Appendix. Current ratio around an off-centre wire in a cylindrical anode

A.1 Premises and conventions

A cylindrical cathode of radius a stands inside a tubular anode of inner radius b. The two axes are parallel and a distance d apart, with 0 < d < b − a, so that the electrodes do not touch. The electrolyte fills the space between them over a length L and is closed at both ends by flat insulating walls perpendicular to the axes. The derivation rests on the following premises.

(i) The electrolyte has a uniform conductivity κ and no concentration gradients. The current density vector is then i = −κ∇φ, where φ is the potential in the solution.

(ii) The current is steady, so ∇·i = 0. With (i) this gives Laplace's equation, ∇²φ = 0.

(iii) The distribution is primary: electrode overpotentials and the resistance of the metals are set to zero. The solution next to the cathode is therefore at one potential, taken as φ = 0, and the solution next to the anode is at one potential, φ = V > 0.

(iv) No current crosses the insulating end walls, so the derivative of φ normal to them is zero.

The origin is placed on the cathode axis. The x axis points from the anode axis to the cathode axis, which puts the anode axis at x = −d. Polar coordinates r and θ are centred on the cathode, with θ = 0 along positive x. The symbol j(θ) denotes the current per unit area entering the cathode, counted positive. Since this current flows towards smaller r,

j(θ) = κ ∂φ/∂r at r = a.   (1)

A point of the cathode surface at angle θ lies at a distance ρ from the anode axis, where

ρ² = a² + d² + 2ad cos θ.   (2)

Its shortest distance to the anode is b − ρ. As θ goes from 0 to π, ρ falls steadily, so θ = 0 is the cathode point nearest the anode and θ = π is the farthest.

The solution of this boundary-value problem is unique. Let w be the difference of two solutions. It obeys Laplace's equation, is zero on both electrodes and has zero normal derivative on the end walls. Green's first identity equates the volume integral of |∇w|² to the surface integral of w ∂w/∂n, which vanishes on every part of the boundary. Hence ∇w = 0 everywhere, w is constant, and the constant is zero because w vanishes on the electrodes. Any function that meets all the conditions is therefore the potential sought. A function independent of the axial coordinate meets (iv) automatically, so the search can be confined to the cross-section.

A.2 Two points that serve both circles

Two points on the x axis are sought, P at x = s and Q at x = t, that are inverse to each other in both circles. For the cathode circle this requires

st = a²,   (3)

and for the anode circle, whose centre is at x = −d,

(s + d)(t + d) = b².   (4)

Expanding (4) and inserting (3) gives a² + d(s + t) + d² = b², so that

s + t = H, with H = (b² − a² − d²)/d.   (5)

The numbers s and t are thus the two roots of u² − Hu + a² = 0. They are real and distinct if H² > 4a². From (5),

H − 2a = [b² − (a + d)²]/d,
H + 2a = [b² − (a − d)²]/d.   (6)

The first expression is positive because a + d < b, and the second exceeds it by 4a. The product H² − 4a² is therefore positive. Both roots are positive, since their sum and their product are positive. Let s be the smaller one:

s = [H − √(H² − 4a²)]/2,  t = [H + √(H² − 4a²)]/2.   (7)

Because st = a² and s < t, it follows that s < a < t. In the same way (4) and s + d < t + d give s + d < b < t + d. Point P lies inside the cathode and point Q lies outside the anode circle. Neither is in the electrolyte or on its boundary.

A.3 The potential

Let X be a point of the cross-section, and let XP and XQ be its distances from P and Q. For X on the cathode circle at angle θ, the law of cosines and t = a²/s give

XQ² = a² + t² − 2at cos θ
  = (a²/s²)(s² + a² − 2as cos θ)
  = (a²/s²) XP².

The ratio of the distances is therefore the same all round the cathode:

XP/XQ = s/a on the cathode.   (8)

The same calculation applies to the anode circle, with distances measured from the anode axis. There b replaces a, s + d replaces s and t + d replaces t, and (4) replaces (3). The result is

XP/XQ = (s + d)/b on the anode.   (9)

Now take

φ = K ln[(a/s)(XP/XQ)],   (10)

with a constant K. In two dimensions the logarithm of the distance from a fixed point satisfies Laplace's equation everywhere except at that point. Since P and Q are outside the electrolyte, φ satisfies ∇²φ = 0 throughout it. By (8), φ = 0 on the cathode. By (9), φ has the single value K ln λ on the anode, where

λ = a(s + d)/(sb).   (11)

To find the sign of ln λ, use (3) and (4) to write s²/a² = s/t and (s + d)²/b² = (s + d)/(t + d). Then

(s + d)/(t + d) − s/t = d(t − s)/[t(t + d)] > 0,

so (s + d)/b > s/a and λ > 1. The choice K = V/ln λ is positive and gives φ = V on the anode. All conditions are met, and by uniqueness (10) is the potential in the cell.

A.4 Current density on the cathode

In polar coordinates (10) reads, apart from an additive constant,

φ = (K/2) ln(r² + s² − 2rs cos θ) − (K/2) ln(r² + t² − 2rt cos θ).

Differentiating with respect to r and setting r = a gives

∂φ/∂r = K[(a − s cos θ)/D − (a − t cos θ)/E],

where D = a² + s² − 2as cos θ and E = a² + t² − 2at cos θ. Section A.3 showed that E = (a²/s²)D. With t = a²/s the second fraction becomes

(a − t cos θ)/E = (s²/a²)(a − (a²/s) cos θ)/D = (s²/a − s cos θ)/D.

The terms in cos θ cancel in the difference, and (1) yields

j(θ) = (κK/a)(a² − s²)/(a² + s² − 2as cos θ).   (12)

The prefactor κK/a is the mean current density. To prove this, put q = s/a, which lies between 0 and 1, and z = q exp(iθ), where i is here the imaginary unit. The geometric series gives

(1 + z)/(1 − z) = 1 + 2(z + z² + z³ + …).

Multiplying numerator and denominator on the left by 1 − z*, where z* is the complex conjugate, gives (1 − q² + z − z*)/|1 − z|². Since z − z* is imaginary, the real parts of the two sides are

(1 − q²)/(1 + q² − 2q cos θ) = 1 + 2(q cos θ + q² cos 2θ + q³ cos 3θ + …).

The series converges uniformly in θ because q < 1, so it may be averaged term by term over a full turn. Every cosine averages to zero and the mean is 1. The left side is the θ-dependent factor of (12), so the mean current density is

jₘ = κK/a.   (13)

A.5 The distribution in terms of a, b and d

The auxiliary length s can now be removed. Divide the numerator and the denominator of the fraction in (12) by s and use a²/s = t:

j(θ)/jₘ = (t − s)/(s + t − 2a cos θ) = √(H² − 4a²)/(H − 2a cos θ).

Define two quantities with the dimension of area,

B₁ = b² − (a + d)²,  B₂ = b² − (a − d)².   (14)

By (6), H² − 4a² = B₁B₂/d². Multiplying numerator and denominator by d gives

j(θ)/jₘ = √(B₁B₂)/(b² − a² − d² − 2ad cos θ).   (15)

By (2) the denominator equals b² − ρ². The local current density is thus inversely proportional to b² − ρ², where ρ is the distance of the surface point from the anode axis.

A.6 The current ratio

The denominator of (15) is positive and grows steadily as θ goes from 0 to π. The current density is therefore greatest at the nearest point and least at the farthest point. At θ = 0 the denominator is B₁, and at θ = π it is B₂. Hence

j(0) = jₘ √(B₂/B₁),  j(π) = jₘ √(B₁/B₂),   (16)

and the ratio R = j(0)/j(π) is

R = [b² − (a − d)²]/[b² − (a + d)²].   (17)

This is the result sought. The conductivity, the applied voltage and the length of the cell have cancelled. Equation (16) also shows that j(0) = jₘ√R and j(π) = jₘ/√R, so the mean current density is the geometric mean of the two extremes.

A.7 Consequences

Comparison with the gap widths. Along the line through both axes, the electrolyte gap is b − a − d on the near side and b − a + d on the far side. Let G = (b − a + d)/(b − a − d) be the ratio of the two. Factorising the differences of squares in (17) gives

R = G (b + a − d)/(b + a + d).   (18)

The last fraction is less than 1, so the current ratio is smaller than the gap ratio. An estimate that takes the current density as inversely proportional to the gap along this line overstates the non-uniformity.

Limits. Since B₂ − B₁ = 4ad, equation (17) can be written as

R = 1 + 4ad/[b² − (a + d)²].   (19)

For d → 0 the ratio tends to 1, and (R − 1)/d tends to 4a/(b² − a²). For d → b − a the denominator tends to zero while the numerator 4ad tends to 4a(b − a), so R grows without bound as the electrodes approach contact.

Permitted displacement. In (19) the numerator rises and the denominator falls as d increases. Every value R > 1 therefore belongs to one displacement between 0 and b − a. To find it, put k = (R − 1)/(R + 1). From (17),

k = (B₂ − B₁)/(B₂ + B₁) = 2ad/(b² − a² − d²),

which rearranges to kd² + 2ad − k(b² − a²) = 0. The product of the roots is negative, so one root is positive:

d = [√(a² + k²(b² − a²)) − a]/k.   (20)

Voltage across the electrolyte. Equation (13) and K = V/ln λ give V = (jₘa/κ) ln λ. From (11) with a/s = t/a, and from its reciprocal with b/(s + d) = (t + d)/b,

λ = (a² + td)/(ab),  1/λ = (a² + sd)/(ab).

Adding these and using (5) gives λ + 1/λ = (a² + b² − d²)/(ab). Since λ > 1, this means ln λ = arcosh[(a² + b² − d²)/(2ab)], and

V = (jₘa/κ) arcosh[(a² + b² − d²)/(2ab)].   (21)

The argument of arcosh falls as d increases. At a fixed total current, displacing the cathode therefore lowers the voltage across the electrolyte while it makes the current density less uniform.

Deposit thickness. Suppose that the same fraction of the current deposits metal at every point, that the deposit has a uniform density, and that the electrode geometry is held fixed during deposition. By Faraday's law the local thickness is then proportional to j(θ), and the thicknesses at the nearest and farthest points are also in the ratio R.

A.8 Numerical illustration: a connector pin in a nickel cell

A connector pin of diameter 5 mm is plated in a tubular nickel cell of inner diameter 30 mm. The inner wall of the tube is the anode. The radii are a = 2.50 mm and b = 15 mm. The pin is mounted with its axis 5 mm from the axis of the tube, and the mean current density on it is 200 A/m². The cell is treated as a model that obeys premises (i) to (iv), with an assumed electrolyte conductivity of 10 S/m.

The two areas in (14) are

B₁ = 168.75 mm²,
B₂ = 218.75 mm².

Equation (17) gives the current ratio

R = B₂/B₁ = 1.296.

From (16), the current density is 228 A/m² at the point nearest the anode and 176 A/m² at the farthest point. The gaps along the line through the axes are 7.50 mm and 17.5 mm, with a ratio G = 2.33. The current ratio is smaller than this, as (18) requires.

The current ratio R is compared with the gap ratio G in the plot, as functions of the displacement d, with the radii held at a = 2.50 mm and b = 15 mm. Both ratios start from 1 for the centred pin, but G rises much faster than R, so the gap estimate overstates the non-uniformity more and more as the pin moves off centre. The vertical line marks the pin of this example, at d = 5 mm.

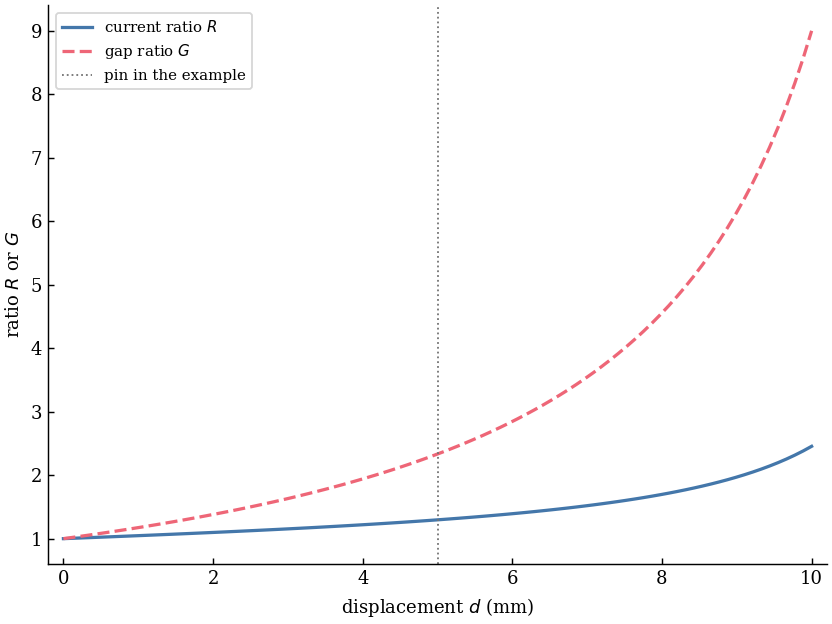

Under the conditions stated for the deposit thickness, a nickel layer with a mean thickness of 5 µm is 5.69 µm thick at the nearest point and 4.39 µm thick at the farthest.

Equation (21) gives a voltage of 83.5 mV across the electrolyte. This value depends on the assumed conductivity, whereas R does not.

If the current ratio may not exceed 1.1, equation (20) limits the displacement of the pin axis to 2.04 mm.